\section{Tracer self-diffusion as a sum of defect transport products}

\subsection{Result and conventions}

A tagged atom in intrinsic silicon at defect equilibrium moves when a self-interstitial $I$ or a vacancy $V$ displaces it. Its diffusivity is
\begin{equation}
D_{\mathrm{SD}}=\frac{f_I C_I^*D_I+f_V C_V^*D_V}{N_s}.
\label{sd:result}
\end{equation}
Here $N_s$ is the density of lattice sites, $C_X^*$ the equilibrium concentration of defect $X$, and $D_X$ the diffusivity of the defect itself. The correlation factor $f_X$ is the ratio of the tagged atom's diffusivity through $X$ to $C_X^*D_X/N_s$. It therefore contains the difference in step length between atom and defect.

Silicon is represented by a model crystal with the diamond structure and bond length $d$. Write $c_X=C_X^*/N_s\ll1$. The jump paths are as follows.

\emph{Vacancy.} An atom has neighbours at $\mathbf n_k$, $k=1,\dots,4$. A vacancy exchanges with each neighbour at rate $w_V$.

\emph{Interstitial.} An atom is surrounded by four tetrahedral interstitial sites at $\mathbf t_k$, also at distance $d$. There are as many such sites as atoms. An interstitial atom enters one of its four nearest lattice sites and pushes the occupant into one of that site's other three interstitial positions. Each of these 12 events has rate $w_I$. The defect moves by $\mathbf t_l-\mathbf t_m$, so it walks on a face-centred cubic (fcc) lattice.

Both sets of vectors are tetrahedral:
\begin{equation}
\sum_k\mathbf t_k=0,\qquad \mathbf t_k\cdot\mathbf t_l=-\frac{d^2}{3}\ (k\neq l),\qquad \sum_k\mathbf t_k(\mathbf t_k\cdot\mathbf a)=\frac{4d^2}{3}\,\mathbf a ,
\label{sd:tetra}
\end{equation}
and likewise for $\mathbf n_k$. Successive defect steps are uncorrelated, because the mean step from every defect position is zero. The squared length of an interstitial's step is $8d^2/3$, which gives
\begin{equation}
D_V=\frac{4w_Vd^2}{6}=\frac{2}{3}w_Vd^2,\qquad
D_I=\frac{12w_I}{6}\,\frac{8d^2}{3}=\frac{16}{3}w_Id^2 .
\label{sd:defects}
\end{equation}

\subsection{First derivation: correlated steps of a tagged atom}

The Einstein relation gives $D_{\mathrm{SD}}$ as one sixth of the growth rate of the tagged atom's mean square displacement. Defects are dilute, so encounters with different defects are taken as separate. A fresh defect produces a step of zero mean by the tetrahedral site symmetry. Cross terms between encounters vanish, and the contributions of $V$ and $I$ add.

\paragraph{Return of a defect.} Let $G(\mathbf r)$ be the expected number of visits to $\mathbf r$ by an unrestricted defect that starts at the origin, the start included. It is finite in three dimensions. Let $\mathbf s$ be a shortest fcc vector and $\Delta=G(0)-G(\mathbf s)$. After two steps a vacancy is back with probability $1/4$, or at each of 12 fcc neighbours with probability $1/16$. An interstitial reaches each of its 12 neighbours in one step with probability $1/12$. Hence
\begin{equation}
G_V(0)=1+\frac14G_V(0)+\frac34G_V(\mathbf s),\quad
G_I(0)=1+G_I(\mathbf s)
\ \Rightarrow\ \Delta_V=\frac43,\quad \Delta_I=1 .
\label{sd:delta}
\end{equation}

\paragraph{Vacancy.} Place the tagged atom at the origin. Let $\mathbf h(\mathbf r)$ be the mean of its next step caused by a vacancy now at $\mathbf r$, counted as zero if the vacancy escapes. From $\mathbf n_k$ the vacancy exchanges with the tagged atom with probability $1/4$, which moves the atom by $\mathbf n_k$. Set $\mathbf h(0)=0$ and let $P$ denote the average over the four neighbours. Then $\mathbf h-P\mathbf h$ equals $\mathbf n_k/4$ at $\mathbf n_k$ and zero elsewhere, including the origin, where the four values of $\mathbf h$ cancel. Therefore
\begin{equation}
\mathbf h(\mathbf n_k)=\frac14\sum_lG_V(\mathbf n_k-\mathbf n_l)\,\mathbf n_l=\frac{\Delta_V}{4}\mathbf n_k=\frac13\mathbf n_k .
\end{equation}
After a step $\mathbf e$ the vacancy sits at $-\mathbf e$, so the next step has mean $-\mathbf e/3$. By iteration the $m$th later step has mean $(-1/3)^m\mathbf e$. Tagged steps occur at rate $4c_Vw_V$, and
\begin{equation}
D_{\mathrm{SD}}^{V}=\frac{4c_Vw_Vd^2}{6}\left[1+2\sum_{m=1}^{\infty}\left(-\frac13\right)^m\right]
=\frac12\,c_VD_V .
\label{sd:v1}
\end{equation}

\paragraph{Interstitial.} The tagged atom alternates between outward steps (site to interstitial position) and inward steps. Each kind occurs at rate $12c_Iw_I$. An inward step has zero mean whatever came before, since the four surrounding lattice sites are equally likely. The remaining correlation links an inward step to the outward step that follows it.

With the tagged atom on the site at the origin, let $\mathbf h(\mathbf r)$ now be its mean next outward step caused by an interstitial at $\mathbf r$. By symmetry $\mathbf h(\mathbf t_m)=-a\mathbf t_m$. Three of the 12 events from $\mathbf t_m$ push the tagged atom, and their steps sum to $-\mathbf t_m$. The other nine move the defect without touching the tagged atom. With $P$ the average over all 12 fcc neighbours,
\begin{equation}
\mathbf h(\mathbf t_m)=\frac1{12}\Big[-\mathbf t_m+12P\mathbf h(\mathbf t_m)-\sum_{l\neq m}\mathbf h(\mathbf t_l)\Big]
=P\mathbf h(\mathbf t_m)-\frac{1+a}{12}\,\mathbf t_m .
\end{equation}
Summing over these four sources with $G_I$ gives $a=(1+a)\Delta_I/12$, hence $a=1/11$.

An inward step $\mathbf e=-\mathbf t_j$ ejects another atom to $\mathbf t_k$, $k\neq j$. The mean product of this step and the next outward one is $a\,\mathbf t_j\cdot\mathbf t_k=-d^2/33$. Each pair of steps contributes $2d^2-2d^2/33$, so
\begin{equation}
D_{\mathrm{SD}}^{I}=\frac{12c_Iw_I}{6}\,2d^2\left(1-\frac1{33}\right)
=4c_Iw_Id^2\left(1-\frac1{33}\right)=\frac{8}{11}\,c_ID_I .
\label{sd:i1}
\end{equation}
The sum of (\ref{sd:v1}) and (\ref{sd:i1}) is (\ref{sd:result}) with $f_V=1/2$ and $f_I=8/11$.

\subsection{Second derivation: drift of a tagged atom under a force}

Let a weak constant force $\mathbf F$ act on the tagged atom alone, and put $\boldsymbol\varphi=\mathbf F/k_BT$. The saddle point of each event is taken at half the tagged atom's step $\mathbf e$. Its rate is then multiplied by $1+\boldsymbol\varphi\cdot\mathbf e/2$ to first order. The Nernst--Einstein relation $\mathbf v=D_{\mathrm{SD}}\boldsymbol\varphi$ turns the steady drift velocity into the diffusivity. To first order in the defect concentrations, the drifts due to $V$ and $I$ add.

\paragraph{A lattice average.} Let $\lambda(\mathbf q)$ be the average of $\cos\mathbf q\cdot\mathbf s$ over the 12 shortest fcc vectors, and let $\langle\cdot\rangle$ be the average over the Brillouin zone. Define $K(\mathbf r)=\langle\cos(\mathbf q\cdot\mathbf r)/(1-\lambda)\rangle$. All 12 vectors are equivalent, so
\begin{equation}
K(0)-K(\mathbf s)=\left\langle\frac{1-\cos\mathbf q\cdot\mathbf s}{1-\lambda}\right\rangle
=\left\langle\frac{1-\lambda}{1-\lambda}\right\rangle=1 .
\label{sd:k}
\end{equation}

\paragraph{Vacancy.} Around the tagged atom the vacancy occupation is $c_V[1+\psi(\mathbf r)]$, with $\psi$ linear in $\boldsymbol\varphi$. Inversion interchanges the two sublattices and reverses the force. When the tagged atom is on the other sublattice, the occupation is therefore $c_V[1-\psi(-\mathbf r)]$. Write $\psi_k=\psi(\mathbf n_k)$. The steady balance at $\mathbf n_k$ contains three ordinary neighbours $\mathbf r'$ and the exchange with the tagged atom:
\begin{equation}
\sum_{3}\left[\psi(\mathbf r')-\psi_k\right]
+\left(1-\frac{\boldsymbol\varphi\cdot\mathbf n_k}{2}\right)(1-\psi_k)
-\left(1+\frac{\boldsymbol\varphi\cdot\mathbf n_k}{2}\right)(1+\psi_k)=0 .
\end{equation}
Setting $\psi(0)=0$ completes the sum to four neighbours, which then equals $S_k=\boldsymbol\varphi\cdot\mathbf n_k+\psi_k$. On the tagged atom's sublattice $\psi$ is the average of its neighbours. Eliminating that sublattice leaves the operator $-3(1-\lambda)$ acting on $\psi$, with sources $S_k$ at $\mathbf n_k$. Since $\sum_kS_k=0$, (\ref{sd:k}) gives $\psi_k=-S_k/3$, hence $\psi_k=-\boldsymbol\varphi\cdot\mathbf n_k/4$. The drift is
\begin{equation}
\mathbf v_V=c_Vw_V\sum_k\mathbf n_k\left(\frac{\boldsymbol\varphi\cdot\mathbf n_k}{2}+\psi_k\right)
=\frac13c_Vw_Vd^2\boldsymbol\varphi=\frac12c_VD_V\boldsymbol\varphi .
\label{sd:v2}
\end{equation}

\paragraph{Interstitial.} With the tagged atom on a lattice site, the interstitial occupation around it is $c_I[1+\psi(\mathbf r)]$, and now $\psi_k=\psi(\mathbf t_k)$. Tetrahedral symmetry forbids a change, linear in the force, of the tagged atom's own occupation of any site. Its occupation of an interstitial position is thus $c_I$ times that of a lattice site. An inward step from $\mathbf t_j$ creates an interstitial at $\mathbf t_k$, $k\neq j$, and an outward step removes one from $\mathbf t_k$. The balance is
\begin{equation}
\sum_{9}\left[\psi(\mathbf r')-\psi_k\right]
+\sum_{j\neq k}\left(1-\frac{\boldsymbol\varphi\cdot\mathbf t_j}{2}\right)
-\sum_{l\neq k}\left(1+\psi_k+\frac{\boldsymbol\varphi\cdot\mathbf t_l}{2}\right)=0 ,
\end{equation}
so the sum over nine neighbours is $3\psi_k-\boldsymbol\varphi\cdot\mathbf t_k$. The three missing neighbours add $-4\psi_k$, because $\sum_k\psi_k=0$. The full operator $-12(1-\lambda)$ acting on $\psi$ therefore equals $-(\boldsymbol\varphi\cdot\mathbf t_k+\psi_k)$ at $\mathbf t_k$. With (\ref{sd:k}), $\psi_k=(\boldsymbol\varphi\cdot\mathbf t_k+\psi_k)/12$, hence $\psi_k=\boldsymbol\varphi\cdot\mathbf t_k/11$.

Outward steps contribute $c_Iw_I[\frac32\sum_l\mathbf t_l(\boldsymbol\varphi\cdot\mathbf t_l)-\sum_m\psi_m\mathbf t_m]$ to the drift. Inward steps contribute $\frac32c_Iw_I\sum_j\mathbf t_j(\boldsymbol\varphi\cdot\mathbf t_j)$. By (\ref{sd:tetra}),
\begin{equation}
\mathbf v_I=c_Iw_Id^2\left(2-\frac4{33}+2\right)\boldsymbol\varphi=\frac8{11}c_ID_I\boldsymbol\varphi .
\label{sd:i2}
\end{equation}
Adding (\ref{sd:v2}) and (\ref{sd:i2}) again yields (\ref{sd:result}), with the same two factors.

\subsection{What each route assumes}

Both routes assume dilute defects at equilibrium, the stated jump paths, and a tagged atom with the same jump rates as its host atoms. Both exclude interaction between an interstitial and a vacancy near the tagged atom.

The first route assumes a stationary crystal without a force, in which outward and inward steps are equally frequent. It also uses the finite number of returns of a walk in three dimensions. It requires no statement about saddle-point energies under load.

The second route assumes detailed balance, a force weak enough for linear response, and a saddle point halfway along the tagged atom's step. It uses steady occupations in place of the order of successive steps.

\subsection{Inserting the interstitial product from zinc diffusion}

Zinc is modelled by the kick-out reaction $\mathrm{Zn}_i\rightleftharpoons\mathrm{Zn}_s+I$ in local equilibrium. Interstitial zinc is assumed to stay at its equilibrium concentration, with no sinks for $I$ inside the crystal and no part played by vacancies. For substitutional zinc of concentration $C_s$ and equilibrium value $C_s^*$, mass action at constant Fermi level gives $C_I=C_I^*C_s^*/C_s$. Each new substitutional atom releases one interstitial, so $\partial(C_I-C_s)/\partial t=D_I\,\partial^2C_I/\partial x^2$. For $C_I\ll C_s$ this becomes
\begin{equation}
\frac{\partial C_s}{\partial t}=\frac{\partial}{\partial x}\left(D_{\mathrm{Zn}}\frac{\partial C_s}{\partial x}\right),\qquad
D_{\mathrm{Zn}}=C_I^*D_I\frac{C_s^*}{C_s^2}.
\end{equation}
At $C_s=C_s^*$ the interstitial product is $C_I^*D_I=C_s^*D_{\mathrm{Zn}}$.

For the model crystal at 1000 $^\circ$C, assume $N_s=$ 50 nm$^{-3}$, $C_s^*=$ 0.0001 nm$^{-3}$, $D_{\mathrm{Zn}}(C_s^*)=$ 4000 nm$^2$/s and $D_{\mathrm{SD}}=$ 0.008 nm$^2$/s. Then $C_I^*D_I=$ 0.400 nm$^{-1}$\,s$^{-1}$. Its contribution to self-diffusion is 0.00582 nm$^2$/s, a share of 72.7 per cent. The remainder determines the vacancy product:
\begin{equation}
C_V^*D_V=\frac{N_sD_{\mathrm{SD}}-f_IC_I^*D_I}{f_V},
\label{sd:vacancy}
\end{equation}
which is 0.218 nm$^{-1}$\,s$^{-1}$ in the model. A non-negative vacancy product requires $C_I^*D_I\le N_sD_{\mathrm{SD}}/f_I$, here 0.550 nm$^{-1}$\,s$^{-1}$, and the inserted value satisfies this bound. At fixed $D_{\mathrm{SD}}$, an increase $\delta$ in the interstitial product lowers the vacancy product by $(f_I/f_V)\delta=16\delta/11$.

The zinc diffusivity $D_{\mathrm{Zn}}(C_s^*)$ is varied in the plot of the two transport products, with $N_s=$ 50 nm$^{-3}$, $C_s^*=$ 0.0001 nm$^{-3}$ and $D_{\mathrm{SD}}=$ 0.008 nm$^2$/s held fixed. The interstitial product rises linearly while the inferred vacancy product falls more steeply, reaching zero at $D_{\mathrm{Zn}}(C_s^*)=$ 5500 nm$^2$/s, where interstitials account for all of the self-diffusion.

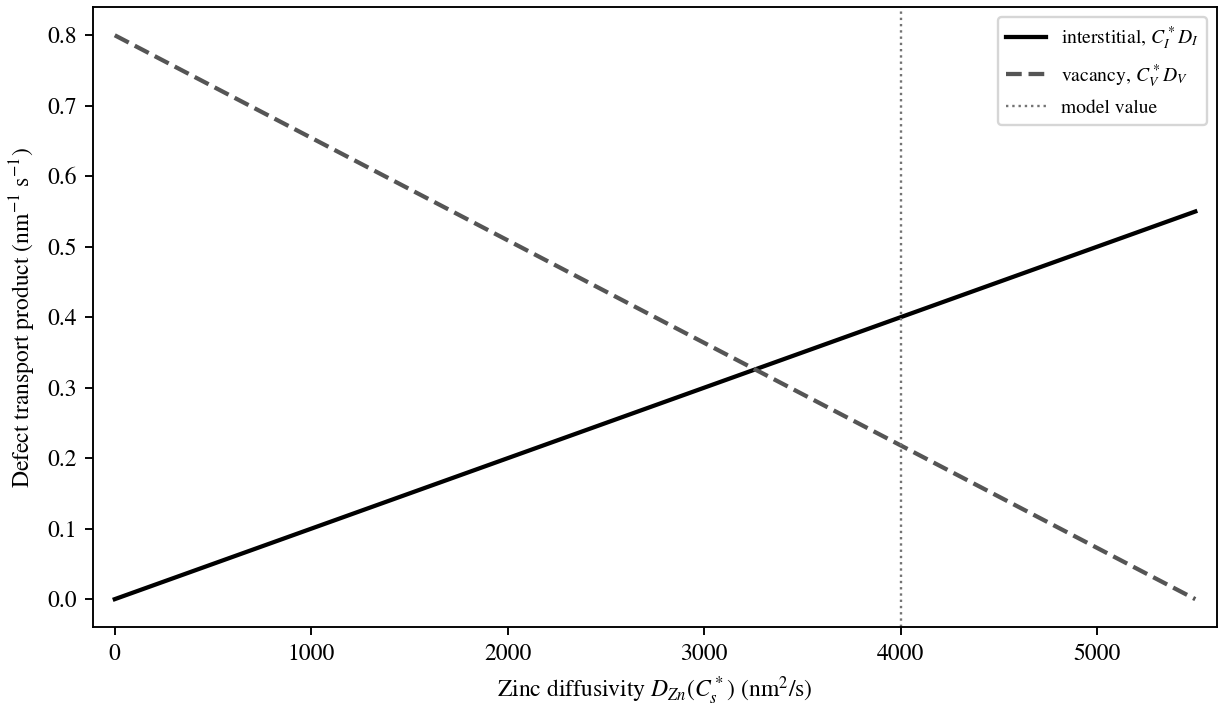

Self-diffusion alone thus fixes the weighted sum $f_IC_I^*D_I+f_VC_V^*D_V$. The zinc profile supplies one product, and (\ref{sd:vacancy}) then gives the other. Neither measurement separates a concentration from its diffusivity: replacing $C_X^*$ by $\kappa C_X^*$ and $D_X$ by $D_X/\kappa$, with $\kappa>0$, leaves both products unchanged.